# Appendix A. The current-carrying BCS state at zero temperature and the gapless depairing window

## A.1 Premises and conventions

The order parameter, energy and current of a uniformly flowing superconductor are derived here from four premises, which also fix the range of validity of the results.

1. The electrons have spin 1/2, mass $m$, fixed density $n$ and an isotropic parabolic band in $d=3$ or $d=2$ dimensions. There is no impurity scattering, the temperature is zero, and momentum sums are replaced by bulk integrals.
2. Electrons of opposite spin attract each other with a constant matrix element $-g/V$, where $V$ is the volume (the area for $d=2$). The attraction depends on the relative momentum $\mathbf p$ of a pair and not on its total momentum. It acts in the shell $|\xi_p|<\epsilon_c$, where $\xi_p=p^2/2m-E_F$ and $E_F$ is the Fermi energy.
3. The interaction is treated in mean-field theory, with an order parameter $\Delta\exp(2im\mathbf v_s\cdot\mathbf r/\hbar)$ of uniform amplitude $\Delta\ge0$. The superfluid velocity $\mathbf v_s$ is uniform, and the magnetic field of the current is omitted.
4. The coupling is weak: $\Delta$ and $p_Fv_s$ are much smaller than $\epsilon_c$, and $\epsilon_c\ll E_F$. All quantities are taken to leading order in these ratios.

Here $p_F=mv_F$ is the Fermi momentum. The symbol $e$ denotes the positive elementary charge, and $j$ is $e$ times the particle flux, so the conventional current points opposite to $\mathbf v_s$. We write

$$x=p_Fv_s,\qquad u=\cos\theta,$$

where $\theta$ is the angle between $\mathbf p$ and $\mathbf v_s$. By premise 4, $\mathbf p\cdot\mathbf v_s$ is replaced by $xu$, and $V^{-1}\sum_{\mathbf p}$ by $N_0\int d\xi\,\langle\cdots\rangle$. The brackets denote the average over directions, and $N_0$ is the normal density of states per spin and unit volume at the Fermi level. Since $n\propto E_F^{d/2}$ and $2N_0=dn/dE_F$,

$$n=\frac{2}{d}N_0p_Fv_F,\qquad \frac12nmv_s^2=\frac{N_0x^2}{d}.\tag{A1}$$

## A.2 The quasiparticle spectrum

The order parameter of premise 3 pairs the states $(\mathbf p+m\mathbf v_s,\uparrow)$ and $(-\mathbf p+m\mathbf v_s,\downarrow)$. Let $a_{\mathbf p\sigma}$ annihilate an electron of momentum $\mathbf p+m\mathbf v_s$ and spin $\sigma$. Its kinetic energy is $p^2/2m+\mathbf p\cdot\mathbf v_s+mv_s^2/2$. For $N=nV$ electrons the last term adds up to a constant, and the operator $K=H-E_FN$ is

$$K=\sum_{\mathbf p\sigma}(\xi_p+xu)\,a^\dagger_{\mathbf p\sigma}a_{\mathbf p\sigma}+\frac12Nmv_s^2-\frac gV\sum_{\mathbf p,\mathbf p'}a^\dagger_{\mathbf p\uparrow}a^\dagger_{-\mathbf p\downarrow}a_{-\mathbf p'\downarrow}a_{\mathbf p'\uparrow}.\tag{A2}$$

By premise 2 the interaction, written in these operators, does not contain $\mathbf v_s$. In the mean-field decoupling, $\Delta$ is the ground-state expectation value of $(g/V)\sum_{\mathbf p}a_{-\mathbf p\downarrow}a_{\mathbf p\uparrow}$, and it acts inside the shell. With the spinor $\Psi_{\mathbf p}=(a_{\mathbf p\uparrow},a^\dagger_{-\mathbf p\downarrow})^{T}$ we obtain

$$K=\sum_{\mathbf p}\Psi^\dagger_{\mathbf p}\begin{pmatrix}\xi_p+xu&-\Delta\\-\Delta&-\xi_p+xu\end{pmatrix}\Psi_{\mathbf p}+\sum_{\mathbf p}(\xi_p-xu)+\frac{V\Delta^2}{g}+\frac12Nmv_s^2.\tag{A3}$$

The second sum comes from anticommuting the spin-down operators. The flow enters the matrix as a multiple of the unit matrix. The eigenvectors are therefore those of the superconductor at rest, and the eigenvalues are $xu\pm E_p$, with $E_p=\sqrt{\xi_p^2+\Delta^2}$. We assign the upper eigenvalue to a quasiparticle operator $\gamma_{\mathbf p\uparrow}$ and the lower one to $\gamma^\dagger_{-\mathbf p\downarrow}$. Normal ordering then gives

$$K=\sum_{\mathbf p\sigma}(E_p+xu)\,\gamma^\dagger_{\mathbf p\sigma}\gamma_{\mathbf p\sigma}+\sum_{\mathbf p}(\xi_p-E_p)+\frac{V\Delta^2}{g}+\frac12Nmv_s^2.\tag{A4}$$

The smallest quasiparticle energy is $\Delta-x$, reached at $\xi_p=0$ for momentum opposite to the flow. For $x<\Delta$ the ground state is the quasiparticle vacuum. For $x>\Delta$ it contains every quasiparticle of negative energy, that is, all those with

$$u<-\frac{\Delta}{x},\qquad |\xi_p|<\sqrt{x^2u^2-\Delta^2}.\tag{A5}$$

These states form a pocket around the direction $-\mathbf v_s$. Its angular half-width $\theta_0$ obeys $\cos\theta_0=\Delta/x$, and we define

$$s=\sin\theta_0=\sqrt{1-\frac{\Delta^2}{x^2}},\qquad 0\le s\le1.\tag{A6}$$

The two levels of a pair hold on average $1-\xi_p/E_p$ electrons if no quasiparticle is present, and one electron if one is present. They cannot hold two negative-energy quasiparticles, because the energies $E_p\pm xu$ have a positive sum. The departure of the occupation from one is thus odd in $\xi_p$, and the density stays equal to $n$ without a shift of $E_F$.

## A.3 Energy, gap equation and current

Let $W(\Delta,x)$ be the lowest eigenvalue of (A4) per unit volume, measured from that of the normal Fermi sea at rest, for which $K=\sum_{\mathbf p}(\xi_p-|\xi_p|)$. The second and third terms of (A4) contribute

$$\frac{\Delta^2}{g}+N_0\int_{-\epsilon_c}^{\epsilon_c}\bigl(|\xi|-E\bigr)\,d\xi=\frac{\Delta^2}{g}+N_0\left[\epsilon_c^2-\epsilon_c\sqrt{\epsilon_c^2+\Delta^2}-\Delta^2\operatorname{arsinh}\frac{\epsilon_c}{\Delta}\right].$$

For $\Delta\ll\epsilon_c$ the square bracket becomes $-\Delta^2[\tfrac12+\ln(2\epsilon_c/\Delta)]$. We eliminate the coupling constant by defining $\Delta_0$ through

$$\frac{1}{N_0g}=\ln\frac{2\epsilon_c}{\Delta_0},\tag{A7}$$

and the contribution reduces to $N_0\Delta^2[\ln(\Delta/\Delta_0)-\tfrac12]$. Its minimum lies at $\Delta=\Delta_0$, which identifies $\Delta_0$ as the gap at rest.

The occupied pocket lowers the energy. For a direction with $y=x|u|>\Delta$, put $b=\sqrt{y^2-\Delta^2}$ and define

$$F(y)=\int_{-b}^{b}(y-E)\,d\xi=y\sqrt{y^2-\Delta^2}-\Delta^2\operatorname{arcosh}\frac y\Delta,\tag{A8}$$

with $F=0$ for $y\le\Delta$. The factor 2 for spin cancels the factor $1/2$ from the restriction to $u<0$, so the pocket contributes $-N_0\langle F(x|u|)\rangle$. Adding the kinetic energy (A1) gives

$$\frac{W}{N_0}=\Delta^2\left(\ln\frac{\Delta}{\Delta_0}-\frac12\right)+\frac{x^2}{d}-\bigl\langle F(x|u|)\bigr\rangle.\tag{A9}$$

The integrand of (A8) vanishes at the limits of integration, so differentiation acts on the integrand alone:

$$\frac{\partial F}{\partial y}=2\sqrt{y^2-\Delta^2},\qquad \frac{\partial F}{\partial\Delta}=-2\Delta\operatorname{arcosh}\frac y\Delta.$$

The energy and its first derivatives can thus be expressed through two angular averages,

$$A=\left\langle\operatorname{arcosh}\frac{x|u|}{\Delta}\right\rangle,\qquad B=\left\langle|u|\sqrt{u^2-\frac{\Delta^2}{x^2}}\right\rangle,\tag{A10}$$

in which directions with $x|u|\le\Delta$ count as zero. In particular, $\langle F\rangle=x^2B-\Delta^2A$.

By the Hellmann–Feynman theorem applied to (A3), the self-consistency condition on $\Delta$ is equivalent to $\partial W/\partial\Delta=0$. From (A9),

$$\frac{\partial W}{\partial\Delta}=2N_0\Delta\,G,\qquad G=\ln\frac{\Delta}{\Delta_0}+A.\tag{A11}$$

A superconducting solution therefore satisfies the gap equation $G=0$.

The derivative of (A2) with respect to $\mathbf v_s$, at fixed operators $a_{\mathbf p\sigma}$, is $\sum\mathbf p\,a^\dagger_{\mathbf p\sigma}a_{\mathbf p\sigma}+Nm\mathbf v_s$. This is the total momentum, which for a parabolic band equals $mV$ times the particle flux. The same theorem gives

$$j=\frac em\frac{\partial W}{\partial v_s}=2ev_FN_0x\left(\frac1d-B\right)=n_sev_s,\qquad \frac{n_s}{n}=1-d\,B,\tag{A12}$$

where (A1) was used in the last step. The superfluid density $n_s$ is defined here as the ratio $j/ev_s$. The term containing $B$ is the backflow carried by the quasiparticles of the pocket.

## A.4 Flow below the Landau velocity

For $x\le\Delta$ both averages in (A10) vanish. The gap equation then gives $\Delta=\Delta_0$, which is consistent with $x\le\Delta$ as long as $x\le\Delta_0$. In this range, for either dimension,

$$\Delta=\Delta_0,\qquad j=nev_s,\qquad W=N_0\left(\frac{x^2}{d}-\frac{\Delta_0^2}{2}\right).\tag{A13}$$

The order parameter is unaffected by the flow, while the excitation gap $\Delta_0-x$ decreases linearly. It closes at the Landau velocity $v_L$, where the current density is $j_L$:

$$v_L=\frac{\Delta_0}{p_F},\qquad j_L=\frac{ne\Delta_0}{p_F}.\tag{A14}$$

At this point $W=-N_0\Delta_0^2/6$ in three dimensions, so the superconducting state still lies below the normal state. In two dimensions $W=0$.

## A.5 The gapless branch in three dimensions

### Order parameter

For $d=3$ the average of a function of $|u|$ is its integral over $0\le u\le1$. An antiderivative of $\operatorname{arcosh}z$ is $z\operatorname{arcosh}z-\sqrt{z^2-1}$. For $x>\Delta$, with $z=xu/\Delta$, we find

$$A=\int_{\Delta/x}^1\operatorname{arcosh}\frac{xu}{\Delta}\,du=\operatorname{arcosh}\frac x\Delta-s=\ln\frac{x(1+s)}{\Delta}-s.\tag{A15}$$

The term $\ln\Delta$ cancels in (A11), leaving

$$G=\ln\frac{x}{\Delta_0}+\ln(1+s)-s\qquad(\Delta<x).$$

At fixed $x$, an increase of $\Delta$ lowers $s$ and hence raises $\ln(1+s)-s$. At $\Delta=x$ the function joins continuously onto $G=\ln(\Delta/\Delta_0)$. Thus $G$ increases strictly with $\Delta$, from the value $\ln(2x/\Delta_0)-1$ at $\Delta\to0$ to infinity. If that initial value is negative, $G$ has a single zero, and by (A11) this zero is the global minimum of $W$ over $\Delta$. Otherwise the minimum is the normal state $\Delta=0$.

For $x\le\Delta_0$ the zero is the solution (A13). For $x>\Delta_0$ we have $G>0$ at $\Delta=x$, so any zero lies at $\Delta<x$ and satisfies

$$\ln\frac{x}{\Delta_0}=s-\ln(1+s).\tag{A16}$$

Together with $\Delta=x\sqrt{1-s^2}$, this gives the branch in parametric form:

$$\frac{x}{\Delta_0}=\frac{\exp s}{1+s},\qquad \frac{\Delta}{\Delta_0}=\sqrt{\frac{1-s}{1+s}}\,\exp s.\tag{A17}$$

The logarithmic derivatives are

$$\frac{d\ln x}{ds}=\frac{s}{1+s},\qquad \frac{d\ln\Delta}{ds}=-\frac{s^2}{1-s^2}.\tag{A18}$$

As $s$ runs from 0 to 1, $x$ rises monotonically from $\Delta_0$ and $\Delta$ falls monotonically to zero. The order parameter vanishes at

$$x_0=\tfrac12\exp(1)\,\Delta_0,\tag{A19}$$

that is, at $x_0/\Delta_0$ = 1.359.

Near the lower end, (A17) gives $x/\Delta_0-1\simeq s^2/2$ and $1-\Delta/\Delta_0\simeq s^3/3$. The suppression of $\Delta$ therefore starts as the power $3/2$ of $x-\Delta_0$. Near the upper end, $1-x/x_0\simeq(1-s)/2$ and $\Delta^2\simeq2x_0^2(1-s)$. Hence $\Delta^2\simeq4x_0(x_0-x)$, and the order parameter vanishes continuously.

### Current and energy

The second average in (A10) is

$$B=\int_{\Delta/x}^1u\sqrt{u^2-\frac{\Delta^2}{x^2}}\,du=\frac13\left(1-\frac{\Delta^2}{x^2}\right)^{3/2}=\frac{s^3}{3}.$$

Equations (A12) and (A17) then give

$$\frac{n_s}{n}=1-s^3,\qquad \frac{j}{j_L}=\frac{(1-s^3)\exp s}{1+s}.\tag{A20}$$

Let $w(x)$ be the value of $W$ at its minimum over $\Delta$. We insert $\langle F\rangle=x^2s^3/3-\Delta^2A$ into (A9) and use $G=0$ to remove the logarithm:

$$w=N_0\left[\frac{x^2}{3}(1-s^3)-\frac{\Delta^2}{2}\right]=-\frac{N_0x^2}{6}(1-s)^2(1+2s).\tag{A21}$$

This energy is negative for all $s<1$ and reaches the normal-state value at $x_0$.

### Density of states

The eigenvectors of the matrix in (A3) with eigenvalues $xu\pm E_p$ have electron weights $(1\pm\xi_p/E_p)/2$. The parts odd in $\xi_p$ cancel on integration, and $|d\xi/dE|=E/\sqrt{E^2-\Delta^2}$. The single-electron density of states per spin at energy $\epsilon$ is therefore

$$N(\epsilon)=N_0\left\langle\frac{|\epsilon-xu|}{\sqrt{(\epsilon-xu)^2-\Delta^2}}\right\rangle,$$

where directions with $|\epsilon-xu|\le\Delta$ count as zero. At the Fermi level, for $x>\Delta$,

$$\frac{N(0)}{N_0}=\int_{\Delta/x}^1\frac{xu\,du}{\sqrt{x^2u^2-\Delta^2}}=s.\tag{A22}$$

The parameter $s$ is thus the fraction of the normal density of states that is restored at zero energy. Throughout $\Delta_0<x<x_0$ the state has a nonzero order parameter, carries a supercurrent and has no excitation gap.

## A.6 The depairing current and the stable window

Along the branch, $j=nev_s(1-s^3)$, and (A18) gives $v_s\,ds/dv_s=(1+s)/s$. The slope of the current is

$$\frac{dj}{dv_s}=ne\left[1-s^3-3s(1+s)\right]=ne\left[2-(1+s)^3\right].\tag{A23}$$

At $s=0$ it equals the slope $ne$ of the gapped state, so the current continues to rise beyond the Landau velocity. The slope decreases monotonically with $s$ and changes sign at

$$s_c=2^{1/3}-1.\tag{A24}$$

At this point $1-s_c^3=3s_c(1+s_c)$. The position and height of the maximum, which defines the depairing current density $j_c$, follow from (A17) and (A20):

$$\frac{x_c}{\Delta_0}=2^{-1/3}\exp s_c,\qquad \frac{j_c}{j_L}=3s_c\exp s_c.\tag{A25}$$

Numerically, $s_c$ = 0.2599, $x_c/\Delta_0$ = 1.029 and $j_c/j_L$ = 1.011. The order parameter at the maximum is $\Delta/\Delta_0$ = 0.9939.

The sign of (A23) also decides the stability against a slow modulation of the flow. Because $\partial W/\partial\Delta=0$ on the branch, (A12) gives $dw/dv_s=mj/e$. Consider a long wire with a fixed phase difference between its ends, which fixes the mean of $v_s$. Take a trial state with velocities $v_s+\delta v$ and $v_s-\delta v$ in its two halves. In the limit of infinite length the junction between the halves does not contribute to the energy per unit volume, which changes to second order by

$$\delta w=\frac12\frac{d^2w}{dv_s^2}\,\delta v^2=\frac{mn}{2}\left[2-(1+s)^3\right]\delta v^2.\tag{A26}$$

For $\Delta_0<x<x_c$ this change is positive, and the gapless state is stable against the modulation. This interval is the gapless depairing window. For $x_c<x<x_0$ the change is negative: the uniform solution minimizes $W$ at prescribed uniform $v_s$, but a nonuniform flow has lower energy.

How much of the gapless branch is stable? The figure shows $j/j_L$, $\Delta/\Delta_0$ and $N(0)/N_0$ for uniform flow in three dimensions, from (A13), (A17), (A20) and (A22), against $v_s/v_L=x/\Delta_0$. Only the narrow interval from the Landau velocity to the current maximum at $x_c/\Delta_0$ = 1.029 is stable, and in it $N(0)/N_0$ rises steeply to 0.26 while $\Delta$ hardly changes; almost all of the fall of $\Delta$, which reaches zero together with the current at $x_0/\Delta_0$ = 1.359, lies on the unstable part.

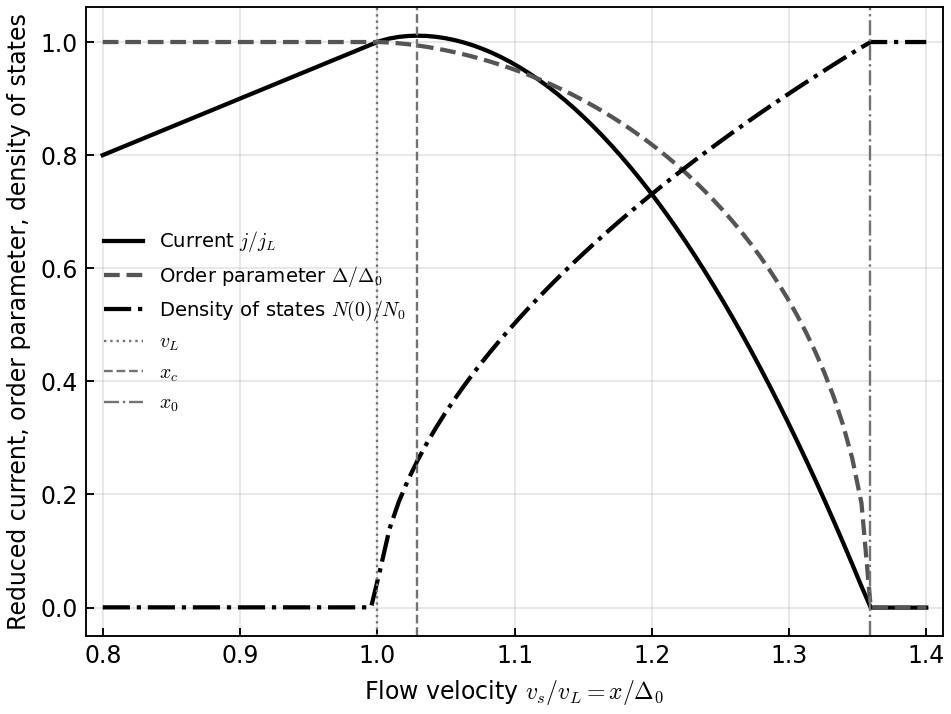

## A.7 Two dimensions

For $d=2$ the average of a function of $|u|$ is $(2/\pi)\int_0^{\pi/2}d\theta$. For $x>\Delta$ we substitute $t=\sin\theta$, so that $u^2-\Delta^2/x^2=s^2-t^2$. The integrand of $A$ vanishes at $\theta_0$, and differentiation under the integral gives

$$\frac{\partial A}{\partial x}=\frac2\pi\int_0^{\theta_0}\frac{\cos\theta\,d\theta}{\sqrt{x^2\cos^2\theta-\Delta^2}}=\frac{2}{\pi x}\int_0^s\frac{dt}{\sqrt{s^2-t^2}}=\frac1x.$$

Since $A=0$ at $x=\Delta$, integration yields $A$, and the same substitution yields $B$:

$$A=\ln\frac x\Delta,\qquad B=\frac2\pi\int_0^s\sqrt{s^2-t^2}\,dt=\frac{s^2}{2}.\tag{A27}$$

Equations (A9) and (A12) become

$$W=N_0\Delta^2\ln\frac{x}{\Delta_0},\qquad \frac{n_s}{n}=\frac{\Delta^2}{x^2}\qquad(\Delta<x).\tag{A28}$$

For $x<\Delta_0$, $W$ decreases with $\Delta$ until the minimum (A13) is reached. For $x>\Delta_0$, it increases with $\Delta$ everywhere, and the minimum is the normal state. At $x=\Delta_0$ all amplitudes $0\le\Delta\le\Delta_0$ have the same energy. The order parameter therefore collapses from $\Delta_0$ to zero at the Landau velocity. The largest current density is $j_L$, and there is no gapless interval of velocities.

## A.8 Numerical illustration: a model of a clean aluminium wire

We model the wire as a three-dimensional electron gas obeying premises 1–4. The assumed parameters are the free-electron mass, a density $n$ = 1.8 × 10²⁹ m$^{-3}$ and a gap $\Delta_0$ = 0.18 meV. The results below belong to this model. For the cutoff we take $\epsilon_c=k_B\Theta_D$, with the compiled Debye temperature of aluminium, $\Theta_D$ = 428 K (Wikipedia).

The Fermi momentum $p_F=\hbar(3\pi^2n)^{1/3}$ gives $E_F$ = 11.6 eV, and the cutoff is $\epsilon_c$ = 36.9 meV. The ratios $\Delta_0/\epsilon_c$ = 0.0049 and $\epsilon_c/E_F$ = 0.0032 are both below one percent, in agreement with premise 4. Equation (A7) corresponds to a coupling $N_0g$ = 0.166. Equations (A14), (A17) and (A20) give the following states.

| State | $s$ | $v_s$ (m/s) | $\Delta$ (meV) | $n_s/n$ | $j$ (A/m²) |
|---|---|---|---|---|---|
| Landau point | 0 | 15.66 | 0.1800 | 1 | 4.515 × 10¹¹ |
| Current maximum | 0.260 | 16.11 | 0.1789 | 0.982 | 4.566 × 10¹¹ |
| On the unstable part | 1/2 | 17.21 | 0.1713 | 0.875 | 4.342 × 10¹¹ |
| End of the branch | 1 | 21.28 | 0 | 0 | 0 |

The stable gapless window extends from $v_L$ to $v_c=x_c/p_F$ and has a width of 0.46 m/s. Across it the current rises by 1.1 percent and the order parameter falls by 0.61 percent, while the density of states at the Fermi level grows from zero to 26 percent of its normal value.

The premise of uniform flow restricts the radius $R$ of the wire. By Ampère's law, a uniform current density produces a magnetic induction $\mu_0jr/2$ at distance $r$ from the axis. By the London relation, $|\nabla\times\mathbf v_s|$ equals $e/m$ times this induction. To first order in the field, $v_s$ therefore differs between axis and surface by $\mu_0ejR^2/4m$. At $j=j_c$ this difference equals the width of the window for the radius

$$R_*=\sqrt{\frac{4m(v_c-v_L)}{\mu_0ej_c}},$$

which is 4.3 nm. Uniform flow on the scale of the window requires $R\ll R_*$. The energy scale of transverse confinement, $\hbar^2/2mR^2$, equals 2.1 meV at $R=R_*$, which exceeds $\Delta_0$, and it grows as $R$ decreases. The bulk integrals of premise 1 omit this confinement, so the window computed here is that of the idealized bulk model.